# Why does demagnetisation slow down near the Curie temperature in the microscopic three-temperature model?

**Question.** I am modelling a nickel film that a laser pulse heats to 0.98 $T_\mathrm{c}$. Once electrons and phonons share the temperature $T$, my equation for the reduced magnetisation $m$ is

$$\frac{dm}{dt}=R\,m\,\frac{T}{T_\mathrm{c}}\left[1-m\coth\!\left(\frac{m\,T_\mathrm{c}}{T}\right)\right],$$

with a constant rate $R$. How fast does a small deviation from equilibrium decay just below $T_\mathrm{c}$, and how fast just above it? Do the two sides have the same prefactor? I would like to see where the equation comes from, and what it gives for my film.

---

## Answer

Both rates go to zero linearly in the distance from $T_\mathrm{c}$, and the prefactor below is twice the one above:

$$\Gamma\simeq 2R\left(1-\frac{T}{T_\mathrm{c}}\right)\ \ (T<T_\mathrm{c}),\qquad \Gamma\simeq R\left(\frac{T}{T_\mathrm{c}}-1\right)\ \ (T>T_\mathrm{c}).$$

Here $\Gamma$ is defined by a deviation $u\propto e^{-\Gamma t}$, and $\simeq$ means that the ratio of the two sides tends to 1 as $T\to T_\mathrm{c}$. The derivation first builds the rate equation, then finds its stationary states, linearises about them and expands near $T_\mathrm{c}$.

### 1. Premises

1. The magnet is a set of equivalent two-level spins. Fractions $p_+$ and $p_-$ point along and against a fixed axis, with $p_++p_-=1$ and $m=p_+-p_-$.
2. Exchange is treated in mean field. Turning a spin from $-$ to $+$ releases the energy $\Delta=2k_\mathrm{B}T_\mathrm{c}m$.
3. The electrons are a spinless Fermi gas at temperature $T_\mathrm{e}$ with a constant density of states. They supply or take up $\Delta$ when a spin flips.
4. Each flip also absorbs or emits one phonon of energy $\hbar\omega$. The phonons have temperature $T_\mathrm{p}$, and $\hbar\omega$ is small compared with $k_\mathrm{B}T_\mathrm{p}$ and $k_\mathrm{B}T_\mathrm{e}$. The factors $n$ for absorption and $n+1$ for emission are then both replaced by $k_\mathrm{B}T_\mathrm{p}/\hbar\omega$, and $\hbar\omega$ is dropped from the electron's energy balance.
5. For the relaxation problem $T_\mathrm{e}=T_\mathrm{p}=T$, and $T$ is held constant.

### 2. From spin flips to the rate equation

In a flip from $-$ to $+$ an electron goes from energy $E$ to $E+\Delta$. The initial state must be occupied and the final state empty. With the Fermi function $f_\mathrm{F}$ and a constant $K$ that collects the coupling and the densities of states, the rate per spin is

$$w_\uparrow=K\,T_\mathrm{p}\int_{-\infty}^{\infty}f_\mathrm{F}(E)\,[1-f_\mathrm{F}(E+\Delta)]\,dE .$$

Measure $E$ from the chemical potential and put $y=e^{E/k_\mathrm{B}T_\mathrm{e}}$ and $A=e^{\Delta/k_\mathrm{B}T_\mathrm{e}}$. Then $f_\mathrm{F}(E)=1/(1+y)$, $1-f_\mathrm{F}(E+\Delta)=Ay/(1+Ay)$ and $dE=k_\mathrm{B}T_\mathrm{e}\,dy/y$. The integral becomes

$$k_\mathrm{B}T_\mathrm{e}\,A\int_0^\infty\frac{dy}{(1+y)(1+Ay)}=k_\mathrm{B}T_\mathrm{e}\,\frac{A\ln A}{A-1}=\frac{\Delta}{1-e^{-\Delta/k_\mathrm{B}T_\mathrm{e}}},$$

where partial fractions give the middle step. The reverse flip has $\Delta$ replaced by $-\Delta$ in the integral, so

$$w_\uparrow=\frac{K\,T_\mathrm{p}\,\Delta}{1-e^{-\Delta/k_\mathrm{B}T_\mathrm{e}}},\qquad w_\downarrow=\frac{K\,T_\mathrm{p}\,\Delta}{e^{\Delta/k_\mathrm{B}T_\mathrm{e}}-1}.$$

Their ratio is $w_\uparrow/w_\downarrow=e^{\Delta/k_\mathrm{B}T_\mathrm{e}}$, which is detailed balance at the electron temperature. Their difference and sum are

$$w_\uparrow-w_\downarrow=K\,T_\mathrm{p}\,\Delta,\qquad w_\uparrow+w_\downarrow=K\,T_\mathrm{p}\,\Delta\coth\frac{\Delta}{2k_\mathrm{B}T_\mathrm{e}} .$$

The populations are $p_\pm=(1\pm m)/2$. One flip from $-$ to $+$ changes $p_+-p_-$ by twice the change of $p_+$, hence

$$\frac{dm}{dt}=2\,(w_\uparrow p_--w_\downarrow p_+)=(w_\uparrow-w_\downarrow)-m\,(w_\uparrow+w_\downarrow).$$

Insert the difference, the sum and $\Delta=2k_\mathrm{B}T_\mathrm{c}m$, and define $R=2Kk_\mathrm{B}T_\mathrm{c}^2$:

$$\frac{dm}{dt}=R\,m\,\frac{T_\mathrm{p}}{T_\mathrm{c}}\left[1-m\coth\!\left(\frac{m\,T_\mathrm{c}}{T_\mathrm{e}}\right)\right].$$

With $T_\mathrm{e}=T_\mathrm{p}=T$ this is the equation in the question. In terms of $\tau=T/T_\mathrm{c}$ it reads

$$\frac{dm}{dt}=f(m)=R\,\tau\,m\left[1-m\coth\frac{m}{\tau}\right].\tag{1}$$

Since $f(-m)=-f(m)$, it is enough to study $m\ge0$. At $m=0$ the product $m\coth(m/\tau)$ is given its limit $\tau$.

### 3. Stationary states

The sign of $f$ is the sign of the bracket in (1). With $z=m/\tau$, the derivative of the subtracted term is

$$\frac{d}{dm}\left(m\coth\frac{m}{\tau}\right)=\coth z-\frac{z}{\sinh^2z}=\frac{\sinh 2z-2z}{2\sinh^2z}>0\qquad(z>0),\tag{2}$$

because $\sinh 2z>2z$ for positive $z$. The bracket therefore falls steadily as $m$ grows, starting from $1-\tau$ at $m=0$.

- **For $\tau\ge1$** the bracket is negative for every $m>0$. The magnetisation decays, and $m=0$ is the one stationary state.
- **For $0<\tau<1$** the bracket starts positive. At $m=1$ it equals $1-\coth(1/\tau)$, which is negative. It crosses zero once, at a value $m_\mathrm{eq}$ between 0 and 1 that satisfies

$$m_\mathrm{eq}\coth\frac{m_\mathrm{eq}}{\tau}=1,\qquad\text{that is}\qquad m_\mathrm{eq}=\tanh\frac{m_\mathrm{eq}}{\tau}.\tag{3}$$

This is the mean-field equation of state for two-level spins. Below $m_\mathrm{eq}$ the magnetisation grows and above it the magnetisation falls, so every positive initial value is driven to $m_\mathrm{eq}$.

### 4. The relaxation rate below $T_\mathrm{c}$

Write $m=m_\mathrm{eq}+u$. To first order in $u$, equation (1) becomes $du/dt=f'(m_\mathrm{eq})\,u$, so $\Gamma=-f'(m_\mathrm{eq})$.

When $f$ is differentiated, the term in which the derivative acts on the prefactor $R\tau m$ carries the bracket as a factor, and the bracket vanishes at $m_\mathrm{eq}$. What remains follows from (2):

$$\Gamma=R\,\tau\,m_\mathrm{eq}\left[\coth z-\frac{z}{\sinh^2z}\right],\qquad z=\frac{m_\mathrm{eq}}{\tau}.$$

By (3), $\coth z=1/m_\mathrm{eq}$. The identity $1/\sinh^2z=\coth^2z-1$ then gives $1/\sinh^2z=(1-m_\mathrm{eq}^2)/m_\mathrm{eq}^2$. Hence

$$\Gamma=R\,\tau\left[1-\frac{1-m_\mathrm{eq}^2}{\tau}\right]=R\left[m_\mathrm{eq}^2-(1-\tau)\right].\tag{4}$$

No expansion in $1-\tau$ has been made, so (4) holds for all $0<\tau<1$. It is positive by (2).

### 5. Expansion just below $T_\mathrm{c}$

Let $\varepsilon=1-\tau>0$. Equation (3) can be written as $z\coth z=1/\tau$. By (2) with $\tau=1$, the left side increases with $z$ from its value 1 at $z=0$, so $z\to0$ and $m_\mathrm{eq}\to0$ as $\varepsilon\to0$. The series

$$z\coth z=1+\frac{z^2}{3}-\frac{z^4}{45}+O(z^6)\tag{5}$$

may then be used in (3):

$$1=\tau+\frac{m_\mathrm{eq}^2}{3\tau}-\frac{m_\mathrm{eq}^4}{45\tau^3}+O(m_\mathrm{eq}^6).$$

Solve for the quadratic term:

$$m_\mathrm{eq}^2=3\tau\varepsilon+\frac{m_\mathrm{eq}^4}{15\tau^2}+O(m_\mathrm{eq}^6).$$

The leading order is $m_\mathrm{eq}^2=3\varepsilon$. Put this into the quartic term and use $\tau=1-\varepsilon$ in the first term:

$$m_\mathrm{eq}^2=3\varepsilon-3\varepsilon^2+\frac{9\varepsilon^2}{15}+O(\varepsilon^3)=3\varepsilon-\frac{12}{5}\varepsilon^2+O(\varepsilon^3).$$

Equation (4) now gives

$$\Gamma=R\left(3\varepsilon-\varepsilon-\frac{12}{5}\varepsilon^2\right)+O(R\varepsilon^3)=2R\varepsilon\left[1-\frac65\,\varepsilon+O(\varepsilon^2)\right].\tag{6}$$

The prefactor 2 is a difference. The equilibrium magnetisation contributes $3\varepsilon$, and the term $-(1-\tau)$ in (4) takes away $\varepsilon$.

### 6. The relaxation rate above $T_\mathrm{c}$

For $\tau>1$ the equilibrium is $m=0$ and the deviation is $m$ itself. Series (5) turns (1) into

$$f(m)=R\left[\tau(1-\tau)\,m-\frac{m^3}{3}+\frac{m^5}{45\tau^2}+\dots\right].\tag{7}$$

The linear term gives the rate for every $\tau>1$:

$$\Gamma=R\,\tau(\tau-1).\tag{8}$$

With $\tau=1+\delta$ this is $R\delta(1+\delta)$, which tends to $R\delta$ close to $T_\mathrm{c}$. Together, (6) and (8) prove the two rates stated at the top.

The full rates (4) and (8) are compared here with their leading linear laws, at equal distances below and above $T_\mathrm{c}$ and in units of $R$. Towards the transition each full rate joins its straight line, and the line for the lower side is twice as steep. Farther away the rate below $T_\mathrm{c}$ drops under its line while the rate above $T_\mathrm{c}$ rises over its own, so their ratio falls below 2.

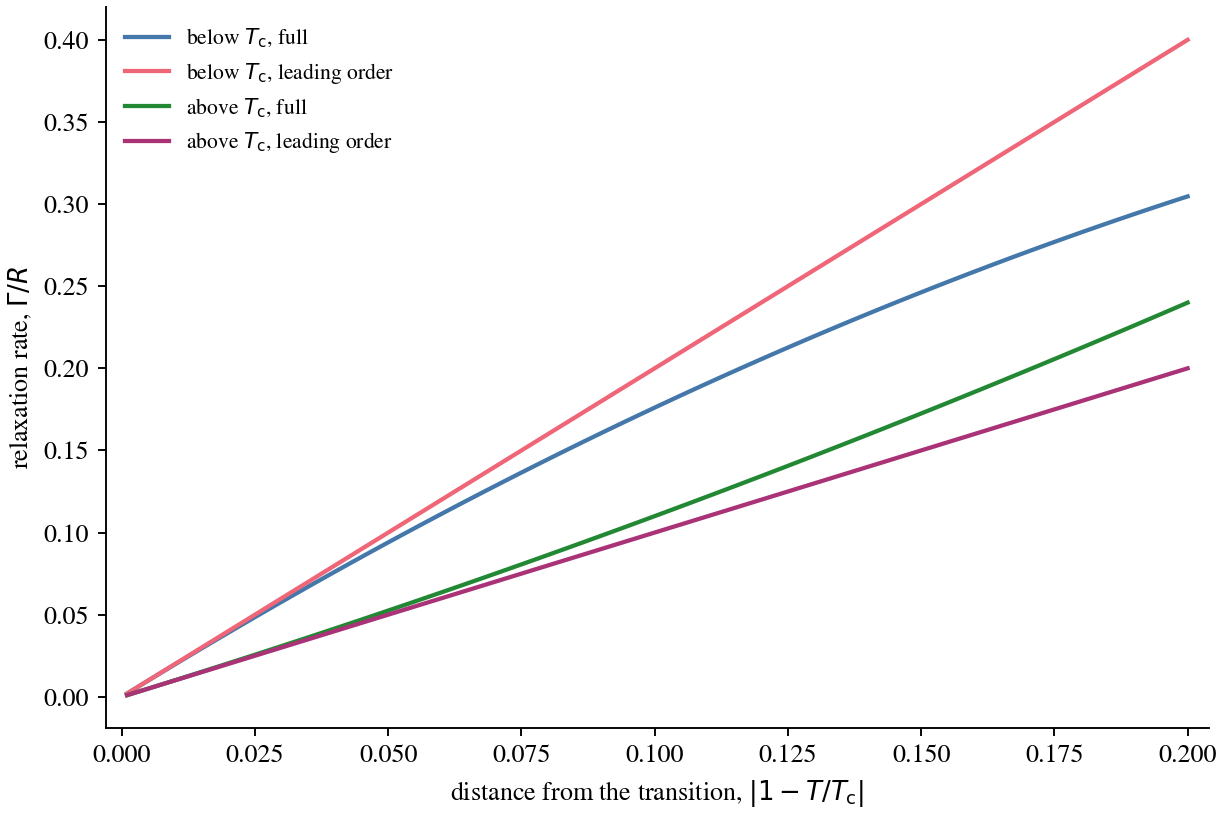

### 7. Where the factor of two comes from

Close to $T_\mathrm{c}$, take $m^2$ to be of the order of $|1-\tau|$. The first two terms of (7) are then of order $|1-\tau|^{3/2}$. The $m^5$ term, and the difference between $\tau(1-\tau)m$ and $(1-\tau)m$, are of order $|1-\tau|^{5/2}$. To leading order,

$$\frac{dm}{dt}=a\,m-b\,m^3,\qquad a=R(1-\tau),\qquad b=\frac R3.\tag{9}$$

For $m>0$ divide by $-m^3/2$. The left side becomes the derivative of $m^{-2}$:

$$\frac{d}{dt}\,m^{-2}=-2a\,m^{-2}+2b .$$

This equation is linear. With $m(0)=m_0$ and $a\ne0$ its solution is

$$\frac1{m^2}=\frac ba+\left(\frac1{m_0^2}-\frac ba\right)e^{-2at}.\tag{10}$$

The same exponent $2a$ appears on both sides of $T_\mathrm{c}$, but $m$ depends on the exponential differently.

- **Below $T_\mathrm{c}$**, $a>0$ and the exponential dies out. The constant $b/a$ remains and fixes $m_*=\sqrt{a/b}=\sqrt{3\varepsilon}$. A small change of $m^{-2}$ about a nonzero value is proportional to the change of $m$, so $m-m_*$ decays at the rate $2a=2R\varepsilon$.
- **Above $T_\mathrm{c}$**, $a<0$ and the exponential grows as $e^{2|a|t}$. It dominates $m^{-2}$, and taking the inverse square root halves the exponent. Thus $m$ decays at the rate $|a|=R\delta$.

**At $T_\mathrm{c}$** itself $a=0$, and the linear equation for $m^{-2}$ integrates to

$$\frac1{m^2}=\frac1{m_0^2}+\frac{2Rt}{3},\qquad m(t)=\frac{m_0}{\sqrt{1+\tfrac23Rm_0^2t}} .$$

Within (9) the exponential decay has turned into a power law, with $m\propto t^{-1/2}$ at late times. A vanishing linear rate therefore does not mean that the magnetisation stops: the cubic term still carries it to zero.

### 8. How small is a small deviation?

Insert $m=m_*+u$ into (9) below $T_\mathrm{c}$ and use $b=a/m_*^2$:

$$\frac{du}{dt}=-2a\,u\left[1+\frac{3u}{2m_*}+\frac{u^2}{2m_*^2}\right].\tag{11}$$

The linear law requires $|u|\ll 2m_*/3$. Since $m_*=\sqrt{3\varepsilon}$, this window closes as the square root of the distance from $T_\mathrm{c}$. For positive $u$ the correction is positive, so a magnetisation above equilibrium falls faster than the linear law predicts.

Above $T_\mathrm{c}$, (9) reads $dm/dt=-|a|\,m\,(1+m^2/3\delta)$, and the condition becomes $m^2\ll3\delta$.

### 9. Nickel at 0.98 $T_\mathrm{c}$

The compiled Curie temperature of nickel is 627.5 K (Pajda 2001). The film is then at 615 K, which is 12.6 K below the transition. For the rate constant I use an assumed value, $R=$ 20 ps⁻¹. The times below are therefore results of the model with this $R$, and all of them scale as $1/R$.

**Equilibrium.** The numerical root of (3) is $m_\mathrm{eq}=$ 0.2430.

**Linear rate.** Equation (4) gives $\Gamma=$ 0.781 ps⁻¹, or a relaxation time $1/\Gamma=$ 1.28 ps. The leading formula $2R(1-T/T_\mathrm{c})$ gives 0.800 ps⁻¹, which is 2.5 % higher. The sign of this difference agrees with the correction $-\tfrac65\varepsilon$ in (6).

**The other side.** At the same distance above the transition, (8) gives 0.408 ps⁻¹. The ratio of the two rates is 1.91, compared with the limit 2 at $T_\mathrm{c}$.

**The whole fall.** Let the temperature step to its final value at $t=0$, with $m=$ 0.9 at that moment. Separating variables in (1) gives the time between two values $m_1>m_2>m_\mathrm{eq}$:

$$t=\int_{m_2}^{m_1}\frac{dm}{-f(m)} .$$

Numerical integration of the full equation gives three successive stages:

| Stage | Change of $m$ | Duration (ps) |
|---|---|---|
| from 0.9 to 1.1 $m_\mathrm{eq}$ | 0.633 | 2.16 |
| from 1.1 $m_\mathrm{eq}$ to 1.01 $m_\mathrm{eq}$ | 0.0219 | 2.79 |
| from 1.01 $m_\mathrm{eq}$ to 1.001 $m_\mathrm{eq}$ | 0.00219 | 2.93 |

The first stage removes the most magnetisation and is the shortest. In each of the other two the deviation shrinks by a factor of ten, for which the linear law predicts $\ln(10)/\Gamma=$ 2.95 ps. Both stages are quicker than that, as (11) requires for $u>0$, and the last one comes closer to the prediction because its deviation is smaller.

For the film in the question, the slow part of the demagnetisation is thus the final approach to $m_\mathrm{eq}$. Its time constant is 1.28 ps at the assumed $R$, and by (6) it grows as $1/[2R(1-T/T_\mathrm{c})]$ when the final temperature is moved closer to $T_\mathrm{c}$ from below.